End-of-range interstitial excess from recoil displacement

An implant that amorphises silicon leaves damaged crystal beyond the amorphous layer. The task is to find how many interstitials per unit area survive there when the Frenkel pairs have recombined.

Premises and conventions

Depth x runs inward from the surface, and Φ is the ion dose per unit area. Per ion and unit depth, the implant creates v(x) vacancies and i(x) interstitials, and r(x) is the normalised distribution of stopped ions. The model rests on five premises.

1. Damage accumulates linearly with dose during the room-temperature implant, and pairs recombine only in the anneal that follows.
2. Silicon is amorphous where the vacancy density Φv reaches N_c. The deepest such point is the interface x_a, so Φv(x_a) = N_c, and v falls with depth beyond it.
3. Recoils shift the interstitial profile rigidly inward by a small depth d relative to the vacancies, and each stopped ion adds one interstitial. Hence i(x) = v(x − d) + r(x).
4. In the anneal the amorphous layer regrows as crystal. No point defect crosses x_a or is lost at a sink.
5. Beyond x_a, recombination continues until one of the two species is used up.

Three areal densities are needed:

P = Φ ∫ v(x) dx from x_a to ∞, the vacancies beyond the interface;
S = Φ ∫ r(x) dx from x_a to ∞, the ions stopped there;
Q, the interstitials that survive there.

The model silicon target has Gaussian profiles. Vacancies: assumed total ν = 200 per ion, assumed mean depth m = 40 nm and assumed standard deviation s = 20 nm. Ions: assumed mean depth 60 nm and assumed standard deviation σ = 20 nm. The threshold N_c = 5 × 10²¹ cm⁻³ and the shift d = 1 nm are assumed too. The dose is Φ = 10¹⁵ cm⁻². All numerical results below belong to this model.

With z = (x_a − m)/s, the threshold condition gives

z = √(2 ln[Φν/(√(2π) s N_c)]) = 2.04,

so the interface lies at x_a = m + zs = 80.8 nm.

An attempt that is wrong

The following argument is wrong and reaches a wrong answer.

"The interstitials left beyond the interface are those created there:

(W1) Q = Φ ∫ i(x) dx from x_a to ∞.

Insert i(x) = v(x − d) + r(x) and substitute y = x − d in the first part. The lower limit becomes x_a − d, and to first order in d

Φ ∫ v(y) dy from x_a − d to ∞ = P + Φv(x_a)d = P + N_c d.

The surviving density is therefore

(W2) Q = P + N_c d + S.

For the model target this is 4.80 × 10¹⁵ cm⁻²."

The symptom

Test (W2) in a case whose answer follows from counting atoms. Let d = 0, and let every ion stop in front of x_a, so that S = 0. Each vacancy beyond the interface then has an interstitial at the same depth. No atom has been added to the region, and it holds as many atoms as lattice sites. Once recombination is complete, every atom has a site and Q = 0.

Formula (W2) gives Q = P instead. With the vacancy profile of the model target, that is 4.15 × 10¹⁵ cm⁻² of surplus atoms, although none has entered the region.

The faulty line

The fault is in (W1). Its integral counts the interstitials created beyond x_a, but the left side is meant to count those that survive. Every Frenkel pair there has been credited with a surviving interstitial, while its vacancy has been ignored. The expansion in d that follows (W1) is correct.

The mended derivation

Let I and V be the numbers of interstitials and vacancies per unit area beyond x_a. One recombination event lowers both by one, so I − V does not change. By premise 4 nothing else changes it either. Its value at the end of the implant is

I − V = Φ ∫ [v(x − d) − v(x) + r(x)] dx from x_a to ∞.

In the first two terms, everything deeper than x_a cancels after the substitution y = x − d. What remains is a strip of width d just in front of the interface:

I − V = Φ ∫ v(y) dy from x_a − d to x_a, plus S.

This is positive, so the vacancies are used up first and Q = I − V. Expanding the strip integral about x_a gives

Φ ∫ v(y) dy from x_a − d to x_a = Φv(x_a)d − ½Φv′(x_a)d² + …

The threshold condition replaces Φv(x_a) by N_c. To first order in d,

Q = N_c d + S.

The first term is the recoil part, and the second is the dose of ions stopped beyond the interface. In the test case d = 0, S = 0 the result is Q = 0, as the atom count requires.

For the Gaussian profiles S = ½Φ erfc[(x_a − R)/(√2 σ)], where R is the mean ion depth. The model target then has

N_c d = 5.00 × 10¹⁴ cm⁻²,
S = 1.50 × 10¹⁴ cm⁻²,
Q = 6.50 × 10¹⁴ cm⁻².

Dependence on dose

A larger dose moves x_a deeper, but the vacancy density at the interface stays pinned at N_c. For fixed N_c and d, the recoil part N_c d is therefore independent of dose to first order in d, provided that the dose amorphises. The ion part S depends on dose through both Φ and x_a.

Dose enters the recoil part at second order. For the Gaussian, v′(x_a) = −v(x_a)z/s, and the strip integral becomes

N_c d [1 + zd/(2s) + …].

The correction zd/(2s) is 5.1 percent at the dose Φ. Doubling the dose moves the interface to 87.1 nm and raises the correction to 5.9 percent, while the leading term N_c d stays as it was. The ion part becomes 1.76 × 10¹⁴ cm⁻².

The size of the error

The wrong result exceeds the right one by P, the areal density of vacancies beyond the interface. This difference holds without any expansion in d, because (W1) differs from I − V by the omitted vacancies alone. For the Gaussian,

P = ½Φν erfc(z/√2).

Eliminating Φν with the threshold condition turns this into

P = N_c ℓ, with ℓ = s √(π/2) exp(z²/2) erfc(z/√2).

The slip thus replaces the recoil shift d in the result by d + ℓ. Here ℓ is the depth over which a uniform vacancy density N_c would contain all the vacancies beyond x_a. In the model target ℓ = 8.31 nm, against d = 1 nm.

The comparison for the room-temperature implant is:

wrong result: 4.80 × 10¹⁵ cm⁻²
right result: 6.50 × 10¹⁴ cm⁻²
error P: 4.15 × 10¹⁵ cm⁻²
wrong divided by right: 7.40

The error is larger than the correct excess itself. It consists of pairs that annihilate, whereas the surviving interstitials come from atoms carried across the interface by recoil and from ions that stop beyond it.

The wrong result (W2) and the right result Q are compared as functions of dose, with N_c = 5 × 10²¹ cm⁻³, d = 1 nm and the Gaussian profiles of the model target held fixed. The wrong result lies far above the right one throughout and falls with dose, while Q rises slowly. The recoil part N_c d stays constant, and the distance from it up to Q is the ion part S.

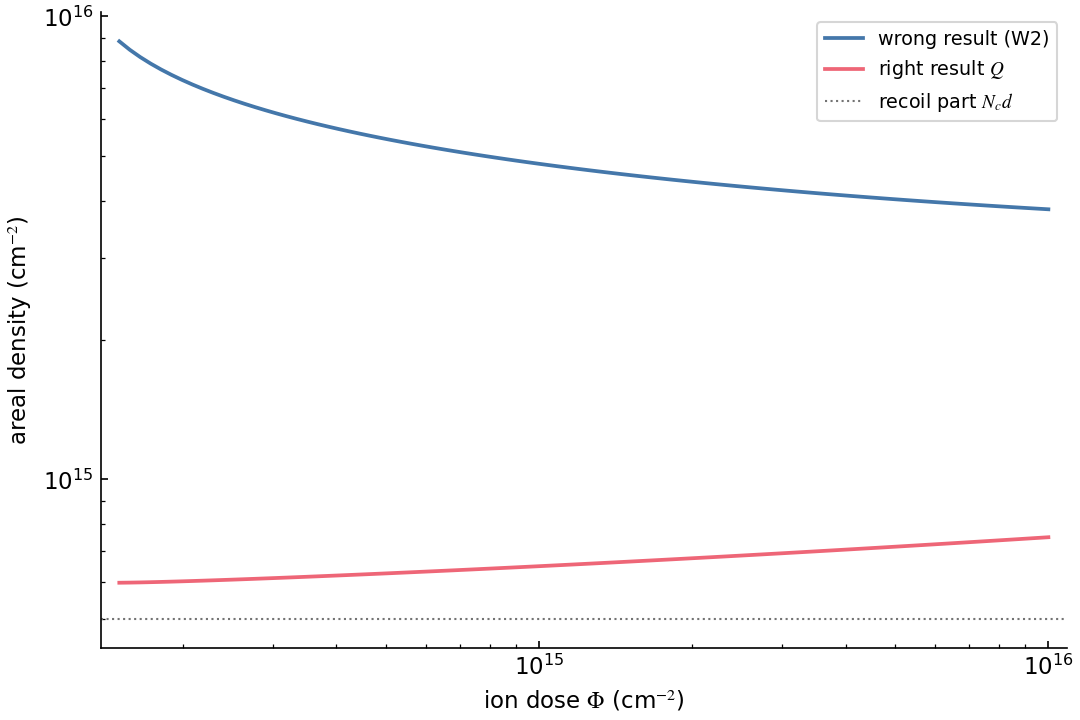

